Best slab thickness for infrared impurity detection

1. Quantities and premises

A plane-parallel silicon slab of thickness d contains substitutional carbon, uniformly distributed. A collimated infrared beam meets the slab at normal incidence. The transmittance T is the transmitted intensity divided by the incident intensity, at one fixed wavenumber on the carbon line and at one fixed temperature. The task is to find the thickness at which the carbon absorption coefficient is obtained with the smallest relative error. The premises are as follows.

(a) Absorption. Inside the slab the intensity I of a beam travelling along x obeys dI/dx = −αI, with α = α_i + α_L. Here α_i > 0 is the contribution of the carbon impurity and α_L > 0 that of the silicon lattice. Both are coefficients for intensity and for the natural exponential, and neither depends on x or on d.

(b) Faces. Each face reflects the fraction R of the intensity that reaches it and passes the fraction 1 − R, with 0 < R < 1. Light that has been reflected inside the slab is left out of T in Sections 2 to 6. Section 7 restores it.

(c) Reference. A carbon-free slab has the same thickness, temperature, R and α_L. Its transmittance T_L is known without noise. When d is varied, the reference thickness is varied with it.

(d) Noise. The recorded transmittance of the specimen is Y = T + n. The noise n has mean zero and standard deviation σ, and σ is the same for every T and every d. Errors are calculated to first order in n/T.

(e) Resolution. The recorded value belongs to the single wavenumber considered, so that no average over the line shape enters.

The quantity to be minimised is E, the first-order standard deviation of the estimated α_i divided by α_i.

2. Transmittance and the estimate of α_i

Separating the variables in premise (a) gives dI/I = −α dx. Integration from x = 0 to x = d gives

I(d) = I(0) exp(−αd).

The beam enters through the first face with the factor 1 − R and leaves through the second with another factor 1 − R. Hence

T = (1 − R)² exp[−(α_i + α_L)d].   (1)

For the reference, α_i = 0, and therefore

T_L = (1 − R)² exp(−α_L d).   (2)

Dividing (2) by (1) cancels both the face factors and the lattice absorption:

T_L/T = exp(α_i d), so that α_i = (1/d) ln(T_L/T).   (3)

The measurement supplies Y in place of T. The estimate is therefore

a = (1/d) ln(T_L/Y).   (4)

3. From transmittance noise to relative error

Subtracting (3) from (4) and inserting Y = T + n gives

a − α_i = (1/d) ln(T/Y) = −(1/d) ln(1 + n/T).   (5)

Write z = n/T. The series ln(1 + z) = z − z²/2 + z³/3 − … shows that, for |z| ≤ 1/2,

|ln(1 + z) − z| ≤ (z²/2)(1 + |z| + |z|² + …) = (z²/2)/(1 − |z|) ≤ z².

The linear term thus carries the first-order error, and

a − α_i ≈ −n/(Td).   (6)

T and d are fixed numbers for a given slab. The standard deviation of the right-hand side of (6) is therefore σ/(Td). Dividing by α_i and inserting (1) gives

E(d) = [σ/(1 − R)²] · exp[(α_i + α_L)d]/(α_i d).   (7)

The noise-free reference adds no term to (7). The lattice absorption cancels from the estimate but remains in the error, because it reduces the light on which the fixed noise σ is superposed.

The same E applies to the carbon concentration if the concentration is f α_i with an error-free constant f. The factor f multiplies both the standard deviation and the value, and cancels from their ratio.

4. The minimum

Define the dimensionless thickness u = αd = (α_i + α_L)d. Since d = u/α, equation (7) becomes

E = [σ/(1 − R)²] · (α/α_i) · exp(u)/u.   (8)

The factors in front of exp(u)/u do not depend on thickness. The quotient rule gives

d/du [exp(u)/u] = exp(u)(u − 1)/u².   (9)

For u > 0 the factor exp(u)/u² is positive, so the sign of the derivative is the sign of u − 1. E falls for 0 < u < 1 and rises for u > 1. The point u = 1 is therefore the single global minimum, and the best thickness is

d* = 1/(α_i + α_L).   (10)

The balance behind (10) appears in the logarithm, ln E = constant + αd − ln d. A thicker slab raises ln E at the rate α through loss of light and lowers it at the rate 1/d through the longer absorbing path. The two rates are equal at d = 1/α.

Inserting u = 1 in (8) and (1) gives the smallest relative error and the transmittance at which it is reached:

E* = e σ(α_i + α_L)/[(1 − R)² α_i],   (11)

T* = (1 − R)²/e,   (12)

where e is the base of natural logarithms. The best thickness depends on neither σ nor R, while the smallest error depends on both.

5. Cost of another thickness

Dividing (8) by its value at u = 1 gives the penalty factor

g(u) = E/E* = exp(u − 1)/u.   (13)

By (9), g falls from infinity to 1 on 0 < u ≤ 1 and then rises without bound. Each level 1 + p with p > 0 is therefore reached at exactly two thicknesses, one on either side of d*. They enclose the thicknesses whose relative error exceeds E* by at most the fraction p.

Errors in thickness by equal factors do not cost the same. For q > 1,

ln g(q) − ln g(1/q) = q − 1/q − 2 ln q.

This difference is zero at q = 1, and its derivative is 1 + 1/q² − 2/q = (1 − 1/q)², which is positive for q > 1. A slab that is too thick by the factor q therefore has the larger error of the two. For q = 2 the penalty factors are 1.36 for the slab of double thickness and 1.21 for the slab of half thickness.

Equation (10) contains α_i, which is unknown before the measurement. If the slab is cut to d = 1/α_L instead, then u = 1 + α_i/α_L, and (13) gives

g = exp(α_i/α_L)/(1 + α_i/α_L).   (14)

This tends to 1 as α_i/α_L tends to zero. In that limit the best thickness is set by the lattice alone.

6. Smallest detectable absorption

Let detection require that α_i be at least k times its standard deviation, which means E ≤ 1/k. At the best thickness for each α_i, equation (11) turns this condition into

k e σ(α_i + α_L)/(1 − R)² ≤ α_i.

With b = k e σ/(1 − R)², this reads bα_L ≤ (1 − b)α_i. If b < 1, division by 1 − b preserves the inequality, and the smallest detectable coefficient is

α_min = bα_L/(1 − b).   (15)

If b ≥ 1, the condition cannot be met, because its left side is positive and its right side is not. At fixed b, the detection limit is proportional to the lattice absorption.

7. Effect of internal reflections

Now let light reflected inside the slab also reach the detector, with intensities added and interference absent. Write x = exp(−αd). A beam that makes 2m internal reflections before it leaves crosses the slab 2m + 1 times and contributes (1 − R)² x (R²x²)^m. Since R²x² < 1, the geometric series over m = 0, 1, 2, … gives

T = (1 − R)² x/(1 − R²x²).   (16)

The same formula with x_L = exp(−α_L d) gives T_L. If the single-pass estimate (4) is applied to these transmittances without noise, it returns

a = α_i + (1/d) ln[(1 − R²x²)/(1 − R²x_L²)].   (17)

Because x < x_L, the logarithm is positive, and the single-pass estimate is too large.

This shift is removed by solving (16) for x when R is known. Clearing the denominator gives R²T x² + (1 − R)² x − T = 0, whose positive root is

x = {−(1 − R)² + √[(1 − R)⁴ + 4R²T²]}/(2R²T).   (18)

The estimate is then −(1/d) ln x − α_L, with x calculated from Y and with α_L obtained in the same way from T_L. Its first-order standard deviation is σ/|∂T/∂α|. With ρ = R²x² = R² exp(−2u), differentiation of (16) at fixed d gives

∂T/∂α = −d (1 − R)² x(1 + ρ)/(1 − ρ)².   (19)

The relative error becomes

E_m = [σ/(1 − R)²] · (α/α_i) · [exp(u)/u] · (1 − ρ)²/(1 + ρ).   (20)

Since dρ/du = −2ρ, the logarithmic derivative is

d(ln E_m)/du = 1 − 1/u + 4ρ/(1 − ρ) + 2ρ/(1 + ρ) = (1 + 6ρ + ρ²)/(1 − ρ²) − 1/u.   (21)

It tends to −∞ as u tends to zero and is positive at u = 1, so it vanishes at some u_m between 0 and 1. A further differentiation gives

d²(ln E_m)/du² = 1/u² − 8ρ/(1 − ρ)² − 4ρ/(1 + ρ)².   (22)

The product u² exp(−2u) has its maximum e⁻² at u = 1, so u²ρ ≤ R²/e². Also ρ < R². The right-hand side of (22) is therefore positive for every u > 0 if

B = (R²/e²)[8/(1 − R²)² + 4] < 1.   (23)

Under this condition the derivative (21) increases steadily, u_m is its single zero, and E_m has its single minimum there. The best thickness is then u_m/α, which is smaller than (10). As R tends to zero, ρ tends to zero and (21) returns u_m = 1.

8. Numerical illustration: substitutional carbon near 607 cm⁻¹ at 77 K

The wavenumber and the temperature define the conditions to which the coefficients belong. The coefficients are those of a model silicon slab: an assumed lattice absorption α_L = 5 cm⁻¹, an assumed carbon absorption α_i = 0.2 cm⁻¹, an assumed face reflectance R = 0.3 and an assumed transmittance noise σ = 0.0002. The results below are results of this model.

Best thickness. The total absorption coefficient is α = 5.20 cm⁻¹. Equation (10) gives

d* = 1/α = 1.92 mm.

Relative error. Equation (12) gives T* = 0.180, and the noise-to-signal ratio used in the first-order calculation is σ/T* = 0.00111. Equation (11) gives

E* = 2.88 %.

The standard deviation of the carbon absorption coefficient is therefore 0.00577 cm⁻¹.

Other thicknesses. Equations (1) and (7) give:

d = 0.962 mm: T = 0.297, E = 3.50 %
d = 1.92 mm: T = 0.180, E = 2.88 %
d = 3.85 mm: T = 0.0663, E = 3.92 %

The error stays within 10 % of its minimum value, in relative terms, for thicknesses from 1.20 mm to 2.89 mm. A slab cut to 1/α_L = 2 mm, without knowledge of α_i, has an error larger than E* by the fraction 0.078 %.

Thickness d is varied in the plot of the relative error E from equation (7), with α_L = 5 cm⁻¹, α_i = 0.2 cm⁻¹, R = 0.3 and σ = 0.0002 held fixed. The curve has its minimum at d* and climbs more steeply towards thin slabs than towards thick ones. The horizontal line lies 10 % above E* and cuts the curve at the two thicknesses that bound the range given above.

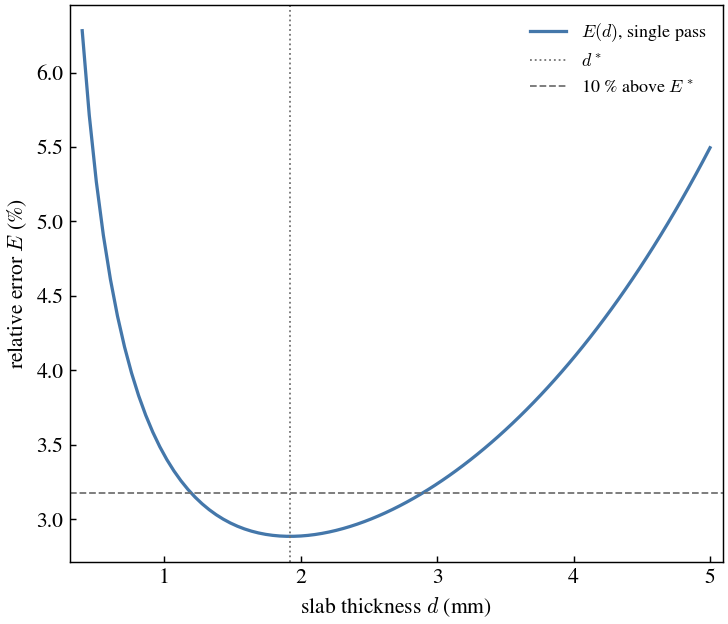

Detection limit. For k = 3, b = 0.00333, and (15) gives α_min = 0.0167 cm⁻¹. The corresponding best thickness is 1.99 mm.

Internal reflections. At d*, equation (17) shows that the single-pass estimate is too large by 2.56 % of α_i if internally reflected light reaches the detector. Equation (18) removes this shift. Condition (23) is met, with B = 0.166, and the zero of (21) is u_m = 0.921, which corresponds to a thickness of 1.77 mm. Keeping the slab at d* gives E_m = 2.78 %, which exceeds the minimum of E_m by the fraction 0.30 %.

For the single-pass premises, the best model slab is 1.92 mm thick and determines α_i with a relative standard deviation of 2.88 %.